## Width of Wannier–Stark resonances in a delta comb

### Premises and conventions

An electron of charge $-e$ and effective mass $m$ moves along $x$. The electric field has magnitude $F$ and points along $-x$, so the force on the electron is $+eF$. The Hamiltonian is

$$H=\frac{p^2}{2m}+g\sum_{l=-M}^{0}\delta(x-la)-eFx ,\qquad g>0 .$$

The comb is finite and ends at $x=0$ on the downhill side; the field acts on the whole line. Define

$$V=\frac{g}{a},\qquad E_1=\frac{\hbar^2\pi^2}{2ma^2},\qquad v=\frac{\pi\hbar}{ma},\qquad G=\frac{2\pi}{a}.$$

The derivation uses four premises.

1. **Weak comb.** $V\ll \hbar v\pi/a=2E_1$, so near the zone boundary two plane waves suffice.
2. **Isolated crossing.** $\sqrt{eF/(2\hbar v)}\ll\pi/a$. Together with premise 1 this confines the transfer between the two lowest bands to a small part of the zone around $k=\pi/a$. Elsewhere interband transfer is left out.
3. **Interior motion.** The motion in the lowest band lies inside the comb, so the equations of the infinite lattice apply to it.
4. **Outgoing wave.** Amplitude that has entered the second band leaves the comb at $x=0$, and reflection at that end is left out.

Premises 3 and 4 select a range of energies. Inside the comb the mean potential of the deltas is $V$, so the local kinetic energy is $K(x)=E+eFx-V$. The first gap lies at $K=E_1$ and the second at $K=4E_1$. The electron passes the first gap inside the comb, and leaves the comb before it meets the second, if

$$E_1+V<E<4E_1+V .$$

The uphill turning point $K=0$ lies inside the comb for all these energies if $MeFa>4E_1$. States whose gap positions lie within a crossing width of $x=0$ are excluded.

### The spectrum of the full Hamiltonian

For $x>0$ the equation $H\psi=E\psi$ at real $E$ reads

$$-\frac{\hbar^2}{2m}\psi''-eFx\,\psi=E\psi .$$

With $\ell=(\hbar^2/2meF)^{1/3}$ and $\xi=(x+E/eF)/\ell$, its solutions are combinations of $\mathrm{Ai}(-\xi)$ and $\mathrm{Bi}(-\xi)$. Every nonzero real solution therefore behaves for $\xi\to\infty$ as

$$\psi\simeq \frac{C}{\sqrt{\pi}}\,\xi^{-1/4}\cos\!\left(\tfrac23\xi^{3/2}+\varphi\right),\qquad C\neq0 .$$

The average of $\cos^2$ is $1/2$, so

$$\int^{X}\psi^2\,d\xi\simeq\frac{C^2}{2\pi}\int^{X}\xi^{-1/2}d\xi\simeq\frac{C^2}{\pi}\sqrt{X}\to\infty .$$

No solution is square integrable, and $H$ has no eigenvalue. The norms of any two solutions also grow at the same rate, so no solution is subordinate at $+\infty$. By the Gilbert–Pearson theorem the spectrum of $H$ is then purely absolutely continuous and fills the real line. A Wannier–Stark level of $H$ can thus be a resonance but not a bound state. Its complex energy follows from the outgoing condition.

### Motion through the zone

Expand the lowest-band part of the state as $\psi=\int c(k)\,\psi_k\,dk$ over one zone, with Bloch functions $\psi_k=e^{ikx}u_k$ chosen so that $\psi_{k+G}=\psi_k$. From

$$x\psi_k=-i\,\partial_k\psi_k+e^{ikx}\,i\,\partial_ku_k$$

and an integration by parts, the position operator within the band acts as $i\,d/dk+A(k)$, where $A=i\langle u_k|\partial_ku_k\rangle$ is real. With the band energy $\varepsilon(k)$, away from the crossing,

$$Ec=\varepsilon(k)\,c-eF\left(i\frac{d}{dk}+A\right)c .$$

Set $c(k)=e^{iEk/eF}\,\tilde c(k)$ and $k=eFt/\hbar$. The energy $E$ drops out, and

$$i\hbar\frac{d\tilde c}{dt}=\left[\varepsilon-eFA\right]\tilde c .$$

This is the time-dependent equation of an electron whose wavevector moves uniformly through the zone. One passage takes the Bloch period

$$T_B=\frac{\hbar G}{eF}=\frac{2\pi\hbar}{eFa}.$$

The bracket is real, so away from the crossing $\tilde c$ changes only in phase. The same substitution removes $E$ from the two-wave equations at the crossing.

### Escape at the gap

**Reduction to two levels.** Each Fourier coefficient of the comb is

$$\frac1a\int_{\text{cell}} g\,\delta(x)\,e^{-inGx}dx=\frac ga=V .$$

Near the boundary write $k=\pi/a+q$. The waves $e^{ikx}$ and $e^{i(k-G)x}$ have kinetic energies

$$\frac{\hbar^2}{2m}\left(\frac{\pi}{a}\pm q\right)^2=E_1+\frac{\hbar^2q^2}{2m}\pm\hbar vq .$$

The common terms, including the mean potential $V$, give a common phase. Put $t=0$ at the boundary, so $q=eFt/\hbar$. What remains is

$$i\hbar\frac{d}{dt}\begin{pmatrix}b_1\\ b_2\end{pmatrix}=\begin{pmatrix}\alpha t/2&V\\ V&-\alpha t/2\end{pmatrix}\begin{pmatrix}b_1\\ b_2\end{pmatrix},\qquad \alpha=2veF .$$

At $t=0$ the two levels are $+V$ and $-V$, and their separation is the gap to first order in $g$.

**Solution of the crossing.** By premises 1 and 2 the time limits may be taken as $\pm\infty$. Put

$$b_1=Ae^{-i\alpha t^2/4\hbar},\qquad b_2=Be^{+i\alpha t^2/4\hbar},\qquad \tau=t\sqrt{\alpha/\hbar},\qquad \delta=\frac{V^2}{\hbar\alpha}.$$

The two equations become

$$A'=-i\sqrt\delta\,B\,e^{i\tau^2/2},\qquad B'=-i\sqrt\delta\,A\,e^{-i\tau^2/2},$$

where the prime is $d/d\tau$. Eliminating $B$ gives

$$A''-i\tau A'+\delta A=0 .$$

With $z=i\tau^2/2$ and $A=f(z)$ this is Kummer's equation,

$$z\frac{d^2f}{dz^2}+\left(\tfrac12-z\right)\frac{df}{dz}-\mu f=0,\qquad \mu=\frac{i\delta}{2}.$$

Let ${\sf M}$ be Kummer's function. The even and odd solutions in $\tau$ combine to

$$A=c_e\,{\sf M}\!\left(\mu,\tfrac12,z\right)+c_o\,\tau\,{\sf M}\!\left(\mu+\tfrac12,\tfrac32,z\right).$$

For $z$ going to infinity along the positive imaginary axis,

$${\sf M}(p,r,z)\simeq\frac{\Gamma(r)}{\Gamma(r-p)}e^{i\pi p}z^{-p}+\frac{\Gamma(r)}{\Gamma(p)}e^{z}z^{p-r}.$$

The initial state is the lower band. For $t\to-\infty$ this is the wave $e^{ikx}$, because $\alpha t/2<0$, so $B(-\infty)=0$. Since $B$ is proportional to $e^{-i\tau^2/2}A'$, the terms in $e^z$ must cancel at $\tau\to-\infty$. With $|\tau|=\sqrt2\,e^{-i\pi/4}z^{1/2}$ this requires

$$\frac{c_o}{c_e}=\sqrt2\,e^{i\pi/4}\,\frac{\Gamma(\mu+\frac12)}{\Gamma(\mu)} .$$

The terms in $e^z$ contribute nothing to $A$ itself as $|\tau|\to\infty$. The remaining terms give $A(\pm\infty)\propto1\pm\rho$ with one common factor, where

$$\rho=i\,\frac{\Gamma(\frac12+\mu)\,\Gamma(\frac12-\mu)}{\Gamma(\mu)\,\Gamma(1-\mu)}=i\tan\pi\mu=-\tanh\frac{\pi\delta}{2}.$$

The middle step uses the reflection formula of the gamma function. Hence

$$\left|\frac{A(+\infty)}{A(-\infty)}\right|=\frac{1-\tanh(\pi\delta/2)}{1+\tanh(\pi\delta/2)}=e^{-\pi\delta}.$$

After the crossing the wave $e^{ikx}$ belongs to the upper band. The escape probability is therefore the Landau–Zener expression

$$P=e^{-2\pi\delta}=\exp\!\left(-\frac{\pi V^2}{\hbar veF}\right)=e^{-F_0/F},\qquad F_0=\frac{mg^2}{e\hbar^2a}.$$

### Complex ladder and width

The lowest band meets the second band once per zone, at the zone boundary. By premise 4 no amplitude arrives there from the upper band. The surviving lower-band amplitude is thus multiplied by a factor of modulus $\sqrt{1-P}$. Collecting all phases of one passage in a real number $\Theta$, which does not depend on $E$, one has

$$\tilde c(k+G)=\sqrt{1-P}\;e^{-i\Theta}\,\tilde c(k).$$

The amplitude $c(k)$ must be periodic in $k$, which gives

$$e^{2\pi iE/(eFa)}\,\sqrt{1-P}\;e^{-i\Theta}=1 .$$

Taking the logarithm, with an integer $j$,

$$\frac{2\pi E}{eFa}=\Theta+2\pi j+\frac i2\ln(1-P).$$

The solutions form a ladder displaced below the real axis:

$$E=E_j-\frac{i\Gamma}{2},\qquad E_j=\frac{eFa}{2\pi}\Theta+j\,eFa,$$

$$\boxed{\;\Gamma=-\frac{eFa}{2\pi}\ln(1-P),\qquad P=e^{-F_0/F}\;}$$

The time picture agrees. A state with this energy has a probability proportional to $e^{-\Gamma t/\hbar}$, and over one period

$$e^{-\Gamma T_B/\hbar}=1-P .$$

**Weak field.** For $0<P<1$ the series $-\ln(1-P)=P+P^2/2+P^3/3+\dots$ lies between $P$ and $P+P^2+P^3+\dots=P/(1-P)$. Hence

$$\frac{eFa}{2\pi}\,e^{-F_0/F}<\Gamma<\frac{eFa}{2\pi}\,\frac{e^{-F_0/F}}{1-e^{-F_0/F}} .$$

As $F\to0$ the ratio of the two bounds tends to 1, so $\Gamma\simeq(eFa/2\pi)\,e^{-F_0/F}$. Here $M$ is increased as $F$ falls, to keep $MeFa>4E_1$. With $u=F_0/F$, the quotient $\Gamma/F^n$ is asymptotically proportional to $u^{n-1}e^{-u}$, which tends to zero for every $n$. Under the stated premises the width thus vanishes faster than any power of the field.

### Numerical illustration

Take a model semiconductor superlattice represented by the comb. Its assumed parameters are a period $a=$ 10 nm, an effective mass of 0.1 free-electron masses, a strength $g/a=V=$ 5 meV and $M=$ 150. The field is 1500 V/cm.

**Premises.** The zone-boundary energy is $E_1=$ 37.6 meV. The ratio $V/(2E_1)$ is 0.0665, and $\sqrt{eF/(2\hbar v)}$ divided by $\pi/a$ is 0.0563; both are below one tenth. The potential drop along the comb, $MeFa=$ 225 meV, exceeds $4E_1=$ 150 meV. The ladder step is $eFa=$ 1.50 meV, so the selected energy range, of width $3E_1$, spans 75.2 steps.

**Escape.** The characteristic field is

$$F_0=\frac{mg^2}{e\hbar^2a}= 3280\ \text{V/cm},$$

so $F_0/F=$ 2.19 and $P=$ 0.112.

**Width.** The logarithmic formula gives

$$\Gamma=-\frac{eFa}{2\pi}\ln(1-P)= 28.4\ \mu\text{eV},$$

while the weak-field form $(eFa/2\pi)P$ gives 26.8 μeV. The Bloch period is 2.76 ps and the lifetime $\hbar/\Gamma$ is 23.2 ps. The width is 0.0189 of the ladder step, so in this model neighbouring resonances are separated by more than ten widths.

The weak-field step replaces $-\ln(1-P)$ by its first term $P$, and the plot compares the resulting width with the logarithmic formula as the field varies, at fixed $a=$ 10 nm, $V=$ 5 meV and an effective mass of 0.1 free-electron masses. The two curves nearly coincide at the lowest fields shown. As the field rises both widths grow, and the weak-field form falls increasingly below the logarithmic formula.

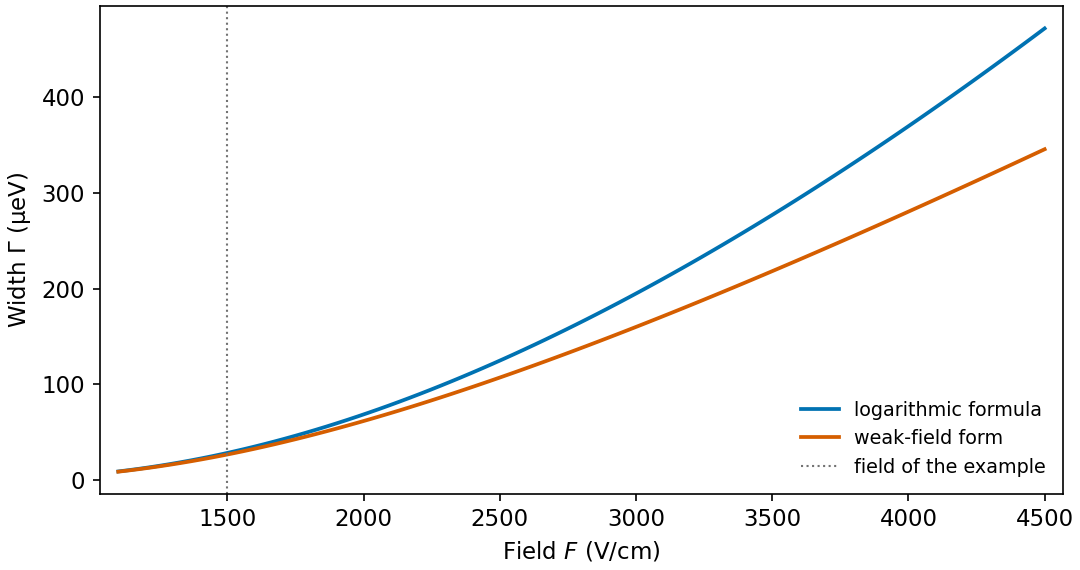

